Coulomb-enhanced capture radius of a charged precipitate: problems with solutions

Conventions and premises

A precipitate is a sphere of radius r₀, centred at r = 0 in an unbounded isotropic host of permittivity ε = εr ε₀ and uniform temperature T. Mobile ions of charge q have the number density n and a constant diffusion coefficient D. They are dilute: they do not interact with one another and do not contribute to the electric field. The potential energy U(r) of an ion vanishes far from the sphere, where the density is n∞. The reduced energy is u = U/(kBT), with kB the Boltzmann constant. The elementary charge e is positive, and a prime means d/dr. The current I is the number of ions per unit time that cross a concentric sphere inward, so I > 0 means capture.

Problem 1. Capture in a central potential

(a) Write the radial flux density of the ions in terms of w = n exp(u).

(b) Let neq be the density in the field-free region at which the precipitate neither takes up nor releases ions. Assume that the ions at the surface are in local equilibrium with the precipitate. Find the steady current and the capture radius reff, defined by I = 4πD reff (n∞ − neq).

(c) Find reff for U = 0, and show that lowering the potential energy cannot reduce reff.

Solution

(a) The outward flux density j is the sum of a diffusion term and a drift term. By the Einstein relation the drift velocity is D/(kBT) times the force −U′. Therefore

j = −D(n′ + n u′) = −D exp(−u) w′.   (1)

The second form follows from w′ = (n′ + n u′) exp(u).

(b) In the steady state no ions accumulate between two concentric spheres, so I = −4πr² j is independent of r. Equation (1) then gives

w′ = I exp(u)/(4πD r²).   (2)

The electrochemical potential of a dilute ion is kBT ln n + U plus a constant, which equals kBT ln w plus the same constant. In equilibrium it is uniform, and w = neq everywhere. Local equilibrium at the surface therefore means w(r₀) = neq. Far away u vanishes and w tends to n∞. Integrating (2) from r₀ to infinity gives

n∞ − neq = [I/(4πD)] ∫ exp(u) r⁻² dr,

and comparison with the definition of the capture radius yields

1/reff = ∫ exp[u(r)] r⁻² dr, from r₀ to ∞.   (3)

The surface condition contains no reaction barrier, so this is the diffusion-limited capture radius. It does not depend on D or on neq. A perfect sink is the special case neq = 0, for which n(r₀) = 0.

(c) For u = 0 the integral is 1/r₀, so reff = r₀ and I = 4πD r₀ (n∞ − neq). The capture radius is thus the radius of the neutral sphere that draws the same current at the same excess density. If one potential lies nowhere above another, its integrand in (3) is nowhere larger, and its capture radius is at least as large.

Problem 2. The unscreened Coulomb field

The sphere carries a charge Q. Assume that Q stays constant, the charge of each captured ion being passed on to the carriers of the host. Treat the ion as a test charge, so that there is no image force, and assume that no carriers screen the field. Find the capture radius for attraction and for repulsion.

Solution

By Gauss's law the potential energy outside the sphere is U = qQ/(4πεr). Define the Coulomb radius

Rc = |qQ|/(4πε kBT).   (4)

It is the distance from a point charge Q at which |U| equals kBT. For opposite charges U = −kBT Rc/r, and for like charges U = +kBT Rc/r.

For attraction insert u = −Rc/r into (3) and substitute y = 1/r, so that dy = −dr/r². The limits become 0 and 1/r₀:

1/reff = ∫ exp(−Rc y) dy = [1 − exp(−Rc/r₀)]/Rc.

The capture radius for attraction is therefore

reff = Rc/[1 − exp(−Rc/r₀)].   (5)

For repulsion the integrand is exp(+Rc y), and the integral between the same limits is [exp(Rc/r₀) − 1]/Rc. Writing rrep for this case, and keeping reff for attraction from here on, we obtain

rrep = Rc/[exp(Rc/r₀) − 1].   (6)

Equation (6) is equation (5) with Rc replaced by −Rc. In units of r₀ both radii depend on the single parameter

x = Rc/r₀ = |U(r₀)|/(kBT),

the magnitude of the energy at contact in units of the thermal energy.

Problem 3. Bounds and limits

(a) Find the difference and the ratio of reff and rrep.

(b) Show that reff exceeds both r₀ and Rc but is smaller than their sum.

(c) Find the behaviour for small and for large x.

(d) At what value of x does attraction double the capture radius?

Solution

(a) Multiplying the numerator and the denominator of (5) by exp(x) gives reff = Rc exp(x)/[exp(x) − 1]. Comparison with (6) shows that

reff − rrep = Rc,   reff/rrep = exp(x).   (7)

Reversing the sign of the charge thus divides the capture radius by the Boltzmann factor of the contact energy.

(b) For x > 0 we have 1 − exp(−x) < x, so (5) gives reff > r₀. We also have exp(x) − 1 > x, so (6) gives 0 < rrep < r₀. With reff = Rc + rrep from (7), it follows that

max(r₀, Rc) < reff < r₀ + Rc.   (8)

(c) For small x expand 1 − exp(−x) = x(1 − x/2 + x²/6 − …) and invert the bracket:

reff/r₀ = 1 + x/2 + x²/12 + …,
rrep/r₀ = 1 − x/2 + x²/12 − ….

To first order a weak charge adds Rc/2 to the geometric radius or subtracts Rc/2 from it. Both radii tend to r₀ as the charge vanishes, in agreement with Problem 1(c).

For large x use the identity

reff/Rc − 1 = 1/[exp(x) − 1],

which follows from (5). The right side tends to zero, so reff tends to Rc. In this limit the capture radius is proportional to |Q|/(εT) and independent of the size of the precipitate. For repulsion, (7) shows that rrep approaches Rc exp(−x).

(d) The integral of Problem 2 can be written as r₀/reff = ∫ exp(−xs) ds, with s = r₀/r running from 0 to 1. It falls monotonically from 1 to 0 as x grows, so the condition reff = 2r₀ has one solution. By (5) it is the positive root of

x = 2[1 − exp(−x)],

which is x₂ = 1.594. Attraction more than doubles the capture radius when the well at contact is deeper than x₂ kBT.

Problem 4. The density around an attracting sink

Take attraction and a perfect sink, neq = 0. Find n(r), divide the current into its drift and diffusion parts, and use the result to explain the limit reff → Rc.

Solution

The derivative of exp(−Rc/r) is (Rc/r²) exp(−Rc/r). Integrating (2) outward from w(r₀) = 0 therefore gives

w(r) = [I/(4πD Rc)] [exp(−Rc/r) − exp(−x)].

Insert I = 4πD reff n∞ with reff from (5), and multiply by exp(−u) = exp(Rc/r):

n(r) = n∞ [1 − exp(Rc/r − x)]/[1 − exp(−x)].   (9)

The exponent Rc/r − x falls from 0 at the surface to −x at infinity. The density consequently rises monotonically from 0 to n∞. In spite of the attraction it nowhere exceeds its distant value.

The inward drift velocity is D u′ = D Rc/r². The drift part of the current is 4πr² n times this velocity, and the diffusion part is 4πr² D n′. With (9) these are

Idrift = 4πD Rc n(r) = I [1 − exp(Rc/r − x)],
Idiff = I exp(Rc/r − x).

Their sum is I at every radius, as the steady state requires. At the surface diffusion carries the whole current. Far away drift carries the fraction 1 − exp(−x).

For x > 1 the exponent reaches −1 at a distance

ξ = r₀/(x − 1)   (10)

from the surface. Beyond this distance (9) gives n > [1 − exp(−1)] n∞. As x grows, the depleted layer becomes thin compared with r₀, and at any fixed r > r₀ the density tends to n∞. The drift velocity falls as 1/r² while the area grows as r², so the field carries the same current 4πD Rc n∞ through every sphere on which n = n∞. This is the current of a neutral sink of radius Rc.

Problem 5. Relaxation of a supersaturation

A crystal contains N identical precipitates per unit volume. At t = 0 the mean ion density nm exceeds neq. Assume that r₀, Q, T and N are constant, and that r₀ and Rc are small compared with the radius L = [3/(4πN)]^(1/3) of the volume belonging to one precipitate. Let each precipitate draw the steady current of an isolated sphere with n∞ = nm(t). Find nm(t), and compare the relaxation time with the time reff²/D for diffusion over one capture radius.

Solution

The precipitates remove NI ions per unit volume and time:

dnm/dt = −4πD reff N (nm − neq).

This linear equation has the solution

nm(t) − neq = [nm(0) − neq] exp(−t/τ),   τ = 1/(4πD reff N).   (11)

Neutral precipitates of the same size and number have the relaxation time τ₀ = 1/(4πD r₀ N). Attraction shortens it by the factor

τ₀/τ = reff/r₀ = x/[1 − exp(−x)],   (12)

which contains neither D nor N. For repelling precipitates rrep replaces reff in (11), and by (7) the relaxation time is τ exp(x).

The ratio of the two times is

(reff²/D)/τ = 4πN reff³ = 3(reff/L)³.

By (8), reff is small compared with L when r₀ and Rc are. The premise of widely spaced sinks thus also makes the mean density change slowly on the time scale of diffusion over a capture radius.

Problem 6. When may screening be dropped?

Take q = +e and Q = −Ze with Z > 0. The host is p-type, with fixed ionised acceptors of density p₀ and holes that obey Boltzmann statistics; there are no other carriers in the model. Let φ be the electrostatic potential and ψ = −eφ/(kBT), so that u = −ψ.

(a) Write the equation for ψ and solve its linearised form.

(b) Show that the solution of the full equation lies between zero and the linearised solution.

(c) Bound the screened capture radius rs from both sides.

Solution

(a) The hole density is p₀ exp(ψ), and the space charge density is e p₀ [exp(ψ) − 1]. With ∇²ψ = ψ″ + 2ψ′/r, Poisson's equation becomes

∇²ψ = [exp(ψ) − 1]/λ²,   λ = √(ε kBT/(e² p₀)),   (13)

where λ is the Debye length. Gauss's law at the surface requires ψ′(r₀) = −Rc/r₀², and ψ vanishes at infinity.

Replacing exp(ψ) − 1 by ψ gives (rψ)″ = rψ/λ². The decaying solution with the required slope at r₀ is

ψL(r) = Rc exp[−(r − r₀)/λ]/[(1 + r₀/λ) r].   (14)

It is positive and smaller than the unscreened function Rc/r.

(b) Suppose that ψ were negative somewhere. It would then have a negative minimum, which cannot lie at r₀ because ψ′(r₀) < 0. At an interior minimum ∇²ψ ≥ 0, whereas the right side of (13) is negative for ψ < 0. This contradiction shows that ψ ≥ 0.

Next consider d = ψ − ψL. Since exp(ψ) − 1 ≥ ψ, it satisfies ∇²d ≥ d/λ², with d′(r₀) = 0 and d → 0 at infinity. At a positive maximum, whether at r₀ or farther out, we would have d′ = 0 and hence d″ > 0, which is impossible at a maximum. Therefore

0 ≤ ψ ≤ ψL.

(c) The part of the potential due to the hole cloud is δ = Rc/r − ψ. It obeys ∇²δ = −[exp(ψ) − 1]/λ², with δ′(r₀) = 0 and δ → 0 at infinity. One integration gives

r² δ′(r) = −λ⁻² ∫ [exp(ψ(ρ)) − 1] ρ² dρ, from r₀ to r.

The right side is not positive, so δ is largest at the surface. Integrate δ′ from r₀ to infinity and exchange the order of the integrations. The integral of 1/r² from ρ to infinity is 1/ρ, which leaves

δ(r₀) = λ⁻² ∫ [exp(ψ(ρ)) − 1] ρ dρ, from r₀ to ∞.

Because ψ ≤ ψL, this does not exceed

B = λ⁻² ∫ [exp(ψL(ρ)) − 1] ρ dρ, from r₀ to ∞.   (15)

We have thus shown that Rc/r − B ≤ ψ ≤ ψL < Rc/r. Insert u = −ψ into (3), and let rL be the capture radius that (3) gives for u = −ψL. The constant B multiplies the unscreened integral by exp(B), so

reff exp(−B) ≤ rs ≤ rL < reff.   (16)

Screening lowers the capture radius, by a fraction no larger than 1 − exp(−B).

To estimate B, note that 0 < ψL < x. In this interval the convexity of the exponential gives ψL ≤ exp(ψL) − 1 ≤ ψL [exp(x) − 1]/x. The integral (15) with ψL in place of the bracket equals

b = Rc/(λ + r₀),

and hence b ≤ B ≤ b [exp(x) − 1]/x. At fixed r₀ and Rc, B tends to zero as p₀ tends to zero, and rs tends to reff. The condition B ≪ 1 is sufficient for using (5), and it implies Rc ≪ λ + r₀.

Problem 7. Interstitial iron and a negative precipitate in p-type silicon

A model of p-type silicon is held at T = 400 K. For εr take the compiled static dielectric constant of silicon, 11.7 (300 K; Ioffe Institute), and assume that it holds at this temperature. The following are assumed parameters of the model, and the results are the model's:

Interstitial Fe: unpaired, with charge +e and D = 3 × 10⁻¹² cm²/s.
Initial excess density: nm(0) − neq = 10¹² cm⁻³.
Precipitates: r₀ = 5 nm, charge −Ze with Z = 5, and N = 10¹¹ cm⁻³.
Hole density: p₀ = 10¹⁵ cm⁻³.

(a) Find the unscreened capture radius, and the smallest whole charge number that doubles the geometric radius.

(b) Find the initial current to one precipitate and the relaxation time. Compare with neutral precipitates and with precipitates of charge +Ze.

(c) At the same charge, find reff for the assumed radii 2, 20 and 100 nm.

(d) Bound the effect of screening for r₀ = 5 nm.

Solution

(a) The thermal energy is kBT = 34.5 meV. By (4) the Coulomb radius for a single elementary charge on the precipitate is

ℓ = e²/(4πε kBT) = 3.57 nm.

Hence Rc = Zℓ = 17.85 nm and x = 3.57. The well at contact is 123 meV deep. Equation (5) gives

reff = 18.37 nm,   reff/r₀ = 3.67.

This lies between Rc and r₀ + Rc = 22.85 nm, as (8) requires, and exceeds Rc by 2.9 %. For a perfect sink, Problem 4 shows that drift carries 97.2 % of the current far from the precipitate, and (10) gives a depleted layer of thickness ξ = 1.95 nm.

Doubling requires Zℓ/r₀ ≥ x₂, that is, Z ≥ x₂r₀/ℓ = 2.23. The smallest whole charge number that meets this condition is 3.

(b) The radius of the volume per precipitate is L = 1340 nm. Since reff/L = 0.014, both r₀ and Rc are less than a fiftieth of L, and the spacing premise of Problem 5 is met. The ratio of the diffusion time to the relaxation time is 3(reff/L)³ = 7.8 × 10⁻⁶.

The initial current to one precipitate is

I = 4πD reff [nm(0) − neq] = 6.93 × 10⁻⁵ s⁻¹.

Equation (11), with the capture radius of each case, gives:

Charge −Ze: capture radius 18.4 nm, relaxation time 1.44 × 10⁵ s.
Charge 0: capture radius 5 nm, relaxation time 5.31 × 10⁵ s.
Charge +Ze: capture radius 0.517 nm, relaxation time 5.13 × 10⁶ s.

The negative precipitates remove the excess iron 3.67 times as fast as neutral ones, in agreement with (12), and exp(x) = 35.5 times as fast as positive ones.

(c) The Coulomb radius does not depend on r₀, so (5) gives:

r₀ = 2 nm: x = 8.93, reff = 17.86 nm, reff/r₀ = 8.93.
r₀ = 20 nm: x = 0.893, reff = 30.24 nm, reff/r₀ = 1.51.
r₀ = 100 nm: x = 0.179, reff = 109.2 nm, reff/r₀ = 1.09.

For the smallest sphere reff differs from Rc by less than one part in a thousand. For the largest, the weak-charge form r₀ + Rc/2 = 108.9 nm is correct to better than one percent. At fixed charge the enhancement reff/r₀ grows as the precipitate becomes smaller.

The radius r₀ is varied in the plot at fixed Z = 5 and T = 400 K, so that Rc stays at 17.85 nm, and the unscreened reff is compared with the weak-charge form and with the capture radius r₀ of a neutral sphere. For small precipitates reff levels off at Rc and no longer depends on their size, while for large ones it follows r₀ + Rc/2 and reff/r₀ tends to 1. The two regimes meet near r₀ = Rc, where x = 1.

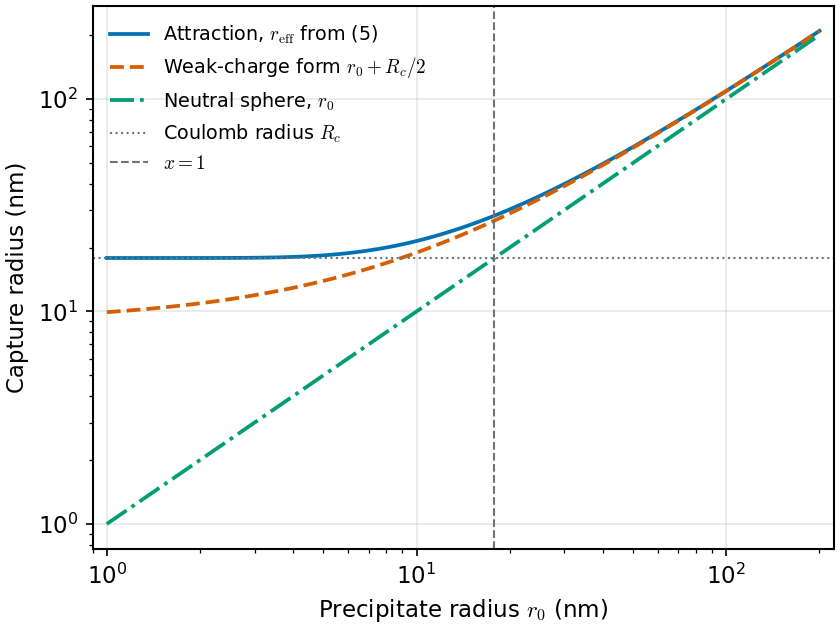

(d) Equation (13) gives λ = 149 nm, so b = 0.116. Numerical integration of (15) gives B = 0.143, and numerical integration of (3) with the potential (14) gives rL = 16.6 nm. By (16),

15.9 nm ≤ rs ≤ 16.6 nm.

The holes reduce the capture radius by between 9.5 % and 13 % of its unscreened value. With rs in place of reff in (11), the relaxation time lies between 1.60 × 10⁵ s and 1.67 × 10⁵ s.

Under the premises used (dilute singly charged iron, steady diffusion and drift, local equilibrium at the surface, no image force, and widely spaced spheres of constant size and charge), the model precipitate of radius 5 nm has the unscreened capture radius reff = Rc/[1 − exp(−Rc/r₀)] = 18.4 nm. With screening by the holes included, it still collects iron more than three times as fast as a neutral precipitate of the same size at the same excess density.